THE BODY THICKNESS OF MINIMUM THRESHOLD IN A DOPED DOUBLE-GATE FILM

Premises and conventions

A semiconductor film of thickness t lies between two identical gates held at the same voltage V_G. The coordinate x runs across the film from −t/2 to t/2. Each gate couples to the film through an oxide of capacitance C_ox per unit area, so C_ox is counted per gate. The film contains ionised acceptors of uniform density N_A, and its holes are fully depleted. The oxides and their interfaces carry no charge.

The channel is formed by electrons in the lowest subband. Their mass across the film is m_z, and their motion in the plane of the film is parabolic. The film surfaces act as impenetrable walls. The elementary charge q is positive, energies are electron energies, and the source Fermi level is E_F. The threshold voltage V_T is the gate voltage at which the electron density per unit film area reaches a fixed value n_T at a fixed temperature T.

Problems 1 to 5 neglect the potential drop inside the film. Problem 6 restores it.

PROBLEM 1. The oxide voltage

Find the voltage V_ox across each oxide at threshold, counted as the potential of the gate minus the potential of the film surface.

Solution

Per unit area the film holds the acceptor charge −qN_A t and the electron charge −qn_T. The total is

Q = −q(N_A t + n_T).

The arrangement is symmetric about x = 0, so the electric field vanishes there. Gauss's law applied to one half of the film then shows that the field lines from one gate end on half of the film charge. Each gate therefore carries +q(N_A t + n_T)/2 per unit area, and

V_ox = q(N_A t + n_T)/(2C_ox).

The factor 2 comes from the two gates sharing the charge. The part that depends on thickness is

A t, with A = qN_A/(2C_ox).

A thicker film holds more acceptors per unit area and needs a larger oxide voltage to balance them.

PROBLEM 2. The confinement energy

The conduction-band edge is flat across the film. Find the lowest energy ε₁ of the motion along x, measured from that edge.

Solution

Inside the film the Schrödinger equation is

−(ħ²/2m_z) ψ″ = ε ψ, with ψ(−t/2) = ψ(t/2) = 0.

The solution without a node between the walls is the ground state:

ψ₁(x) = √(2/t) cos(πx/t).

It vanishes at both walls, and its square integrates to 1. Two derivatives multiply it by −π²/t², so

ε₁ = π²ħ²/(2m_z t²).

Divided by q, this energy becomes the voltage

B/t², with B = π²ħ²/(2q m_z).

Halving the thickness multiplies the confinement energy by 4.

PROBLEM 3. The threshold voltage

The gate work function is Φ_M and the electron affinity of the film is χ. Combine Problems 1 and 2 into V_T(t), and show which terms do not depend on t.

Solution

Step 1: the position of the subband. Let E₁ be the bottom of the lowest subband and D its density of states per unit area and energy. D is constant for parabolic motion in the plane. Filling the subband with the Fermi function gives

n_T = D k_B T ln{1 + exp[−(E₁ − E_F)/(k_B T)]}.

The density n_T, the temperature and D are independent of t. Hence E₁ − E_F has one fixed value at threshold, called δ:

E₁ − E_F = δ.

Step 2: the position of the band edge. With E_c the conduction-band edge at the film surface, E₁ = E_c + ε₁. Therefore

E_c − E_F = δ − ε₁.

Confinement raises the subband above the band edge, so the band edge has to be pulled down by ε₁ to reach the same density.

Step 3: the gate voltage. The Fermi level of the gate lies at E_F − qV_G. The vacuum level is E_F − qV_G + Φ_M at the gate and E_c + χ at the film surface. The film's vacuum level lies above the gate's by qV_ox:

E_c + χ − (E_F − qV_G + Φ_M) = qV_ox.

Solving for V_G and inserting Step 2 gives

V_T = (Φ_M − χ − δ)/q + ε₁/q + V_ox.

Step 4: collecting terms. With the results of Problems 1 and 2,

V_T(t) = V₀ + A t + B/t²,

V₀ = (Φ_M − χ − δ)/q + qn_T/(2C_ox).

Written out, the threshold is

V_T(t) = V₀ + qN_A t/(2C_ox) + π²ħ²/(2q m_z t²).

V₀ contains no thickness. The gate work function shifts the whole curve without moving its minimum along the t axis.

PROBLEM 4. The thickness of minimum threshold

Find the thickness t* at which V_T is lowest, prove that it is a minimum, and find the threshold there.

Solution

The first derivative is

dV_T/dt = A − 2B/t³.

It vanishes when t³ = 2B/A. Substituting A and B,

2B/A = [π²ħ²/(q m_z)] · [2C_ox/(qN_A)] = 2π²ħ²C_ox/(q²N_A m_z),

and therefore

t* = [2π²ħ²C_ox/(q²N_A m_z)]^(1/3).

The second derivative is 6B/t⁴, which is positive for every t > 0. The curve is convex, so its one stationary point is its global minimum.

At t* the condition A = 2B/t*³ gives A t* = 2B/t*². The acceptor term is thus twice the confinement term. Writing W(t) = V_T(t) − V₀ for the part of the threshold that depends on thickness,

W* = W(t*) = 3B/t*² = (3/2)A t*.

The cube root fixes the scaling. At constant C_ox and m_z, an eightfold acceptor density halves t*. At constant N_A and m_z, an eightfold oxide capacitance doubles it. As N_A tends to zero, t* grows without bound, and for N_A = 0 the threshold of this model falls monotonically with t.

PROBLEM 5. Thickness variation around the minimum

Express W in terms of u = t/t*. Use the result to find how the threshold responds to a thickness error.

Solution

From Problem 4, A t* = (2/3)W* and B/t*² = (1/3)W*. Hence

W/W* = (2u + 1/u²)/3.

All material and device parameters have been absorbed into t* and W*. The slope in the original variables is

dV_T/dt = A[1 − (t*/t)³].

For t < t* the slope is negative, because confinement changes faster than the acceptor charge. For t > t* it is positive. At t* a thickness error has no first-order effect on the threshold.

To find the second-order effect, set u = 1 + η with |η| much smaller than 1. Then 1/u² = 1 − 2η + 3η² to second order, and

W/W* = [2 + 2η + 1 − 2η + 3η²]/3 = 1 + η².

A relative thickness error of 1/10 therefore raises the threshold by W*/100 to this order.

Large errors are not symmetric. At u = 1/2 the reduced formula gives W/W* = 5/3, and at u = 2 it gives 17/12. Halving the thickness raises the threshold by 2/3 of W*, while doubling it raises the threshold by 5/12 of W*.

PROBLEM 6. The potential drop inside the film

The film has permittivity ε_s. Include the potential of the acceptors inside the film, and neglect that of the channel electrons there. Find the first-order change of the subband energy and the new condition for the minimum.

Solution

Step 1: the potential. The charge density is −qN_A, so Poisson's equation reads φ″ = qN_A/ε_s. With zero field at x = 0 and surface potential φ_s,

φ(x) = φ_s − (qN_A/2ε_s)(t²/4 − x²).

Relative to the band edge at the surface, an electron has the potential energy

U(x) = (q²N_A/2ε_s)(t²/4 − x²).

This is a barrier with its top in the middle of the film, where the ground state of Problem 2 has its largest density.

Step 2: the average. For ψ₁ the mean square position is

⟨x²⟩ = t²[1/12 − 1/(2π²)].

The first-order energy shift is the average of U:

⟨U⟩ = (q²N_A t²/2ε_s)[1/4 − 1/12 + 1/(2π²)] = κ q²N_A t²/ε_s,

κ = 1/12 + 1/(4π²).

Step 3: bounds. Let e₁ be the ground-state energy, measured from the surface band edge, of the Hamiltonian that contains U. Since U ≥ 0, e₁ cannot lie below ε₁. By the variational principle with ψ₁ as trial function, it cannot lie above ε₁ + ⟨U⟩. Thus

ε₁ ≤ e₁ ≤ ε₁ + ⟨U⟩.

Step 4: the threshold. The vacuum-level balance of Problem 3 refers to the surface band edge, so ε₁ is replaced there by ε₁ + ⟨U⟩. To first order,

V_T(t) = V₀ + A t + B/t² + G t², with G = κ qN_A/ε_s.

Step 5: the minimum. Setting the derivative to zero gives

A + 2G t − 2B/t³ = 0.

Multiply by t³/A, use 2B/A = t*³, and set u = t/t*:

u³ + λu⁴ = 1, with λ = 2G t*/A = 4κ C_ox t*/ε_s.

The left side rises monotonically from 0 and equals 1 + λ at u = 1. There is one positive root, and it lies below 1. The second derivative 6B/t⁴ + 2G is positive, so the root marks the minimum. The drop inside the film moves the optimum to a thinner body. For λ → 0 the root tends to 1, and the formula of Problem 4 returns.

PROBLEM 7. A silicon film with a thin equivalent oxide

A silicon film is doped with 10¹⁹ acceptors per cm³. Each gate has an equivalent oxide thickness of 0.8 nm. Find the thickness of minimum threshold, first without and then with the drop inside the film.

Data

The equivalent oxide is converted to a capacitance with an assumed relative permittivity of 3.9. The mass across the film is assumed to be m_z = 0.9 m_e, with m_e the free-electron mass. The relative permittivity of the film is taken as that of bulk silicon, 11.7 at 300 K (compiled value, Ioffe Institute). The voltages and optimum thicknesses below are results of the model with these parameters.

Solution

Step 1: the capacitance per gate. With ε₀ the vacuum permittivity,

C_ox = 3.9 ε₀/(0.8 nm) = 0.0432 F/m².

Step 2: the optimum without the internal drop. The formula of Problem 4 gives

t* = 3.56 nm.

At this thickness the acceptor term is 66.0 mV and the confinement term is 33.0 mV. Their sum is W* = 99.0 mV. By Problem 5, a relative thickness error of 1/10 raises this threshold by 0.99 mV to second order.

Step 3: the size of the internal drop. At t* the first-order term is

G t*² = 21.3 mV.

This is 0.64 times the confinement term. It also adds a slope of 2G t* = 12.0 mV/nm at the point where the simpler curve is flat, so the minimum has to move.

Step 4: the optimum with the internal drop. The parameter of Problem 6 is λ = 0.644. The positive root of u³ + λu⁴ = 1 is u = 0.863, and hence

t₁ = u t* = 3.07 nm.

The optimum is 13.7 percent thinner than t*.

The thickness-dependent part of the threshold, V_T − V₀, is plotted against the film thickness t, without and with the drop inside the film, for 10¹⁹ acceptors per cm³, an equivalent oxide thickness of 0.8 nm per gate, and the mass and permittivities given in the data. The internal drop raises the curve at every thickness shown, and more so in thicker films. The minimum therefore moves from t* = 3.56 nm to t₁ = 3.07 nm.

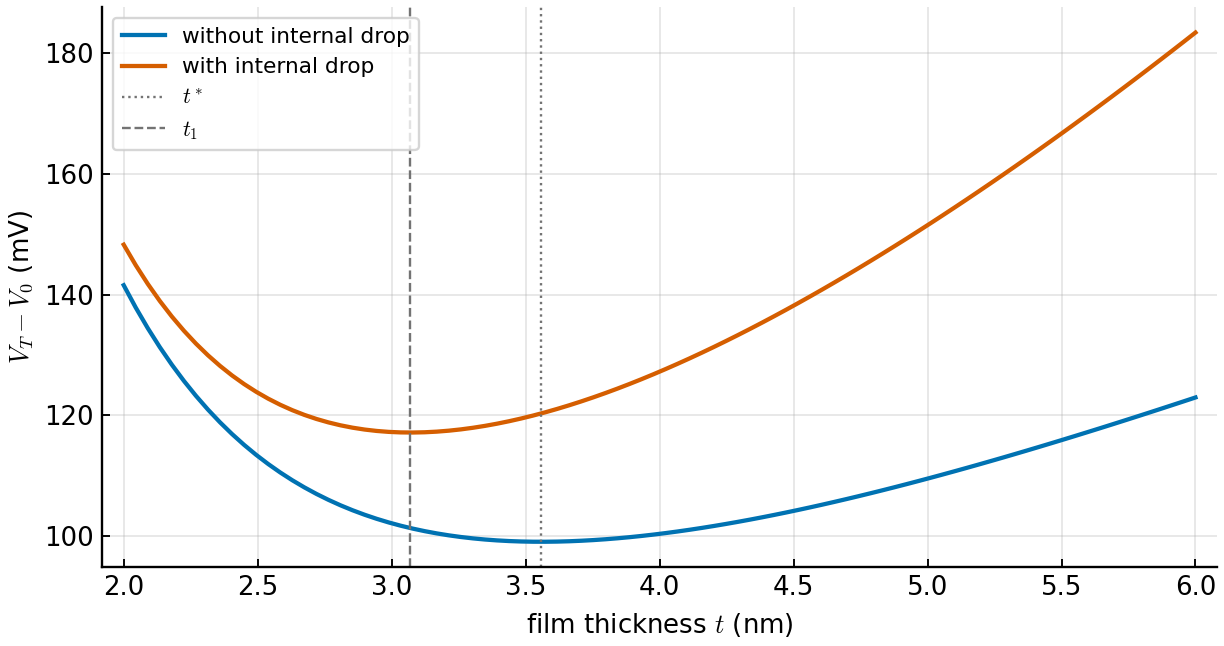

Step 5: a check of the first-order energy. Let the Hamiltonian with U act in the space of the three lowest even states of the flat film, and diagonalise it at t₁. The lowest eigenvalue lies 0.022 meV below ε₁ + ⟨U⟩.

Step 6: the curves around the optimum. The table lists contributions to V_T − V₀ in mV. Column a is the acceptor term A t, column b the confinement term B/t², column c their sum, and column d the sum with the internal drop, A t + B/t² + G t².

t (nm) | a | b | c | d
2 | 37.1 | 104.5 | 141.6 | 148.3
3 | 55.7 | 46.4 | 102.1 | 117.2
4 | 74.2 | 26.1 | 100.3 | 127.2
5 | 92.8 | 16.7 | 109.5 | 151.5
6 | 111.4 | 11.6 | 123.0 | 183.5

Among the listed thicknesses, column c is lowest at 4 nm and column d at 3 nm.

Answer

With the potential drop inside the body neglected, the threshold is lowest at t* = 3.56 nm. With that drop included to first order, it is lowest at t₁ = 3.07 nm.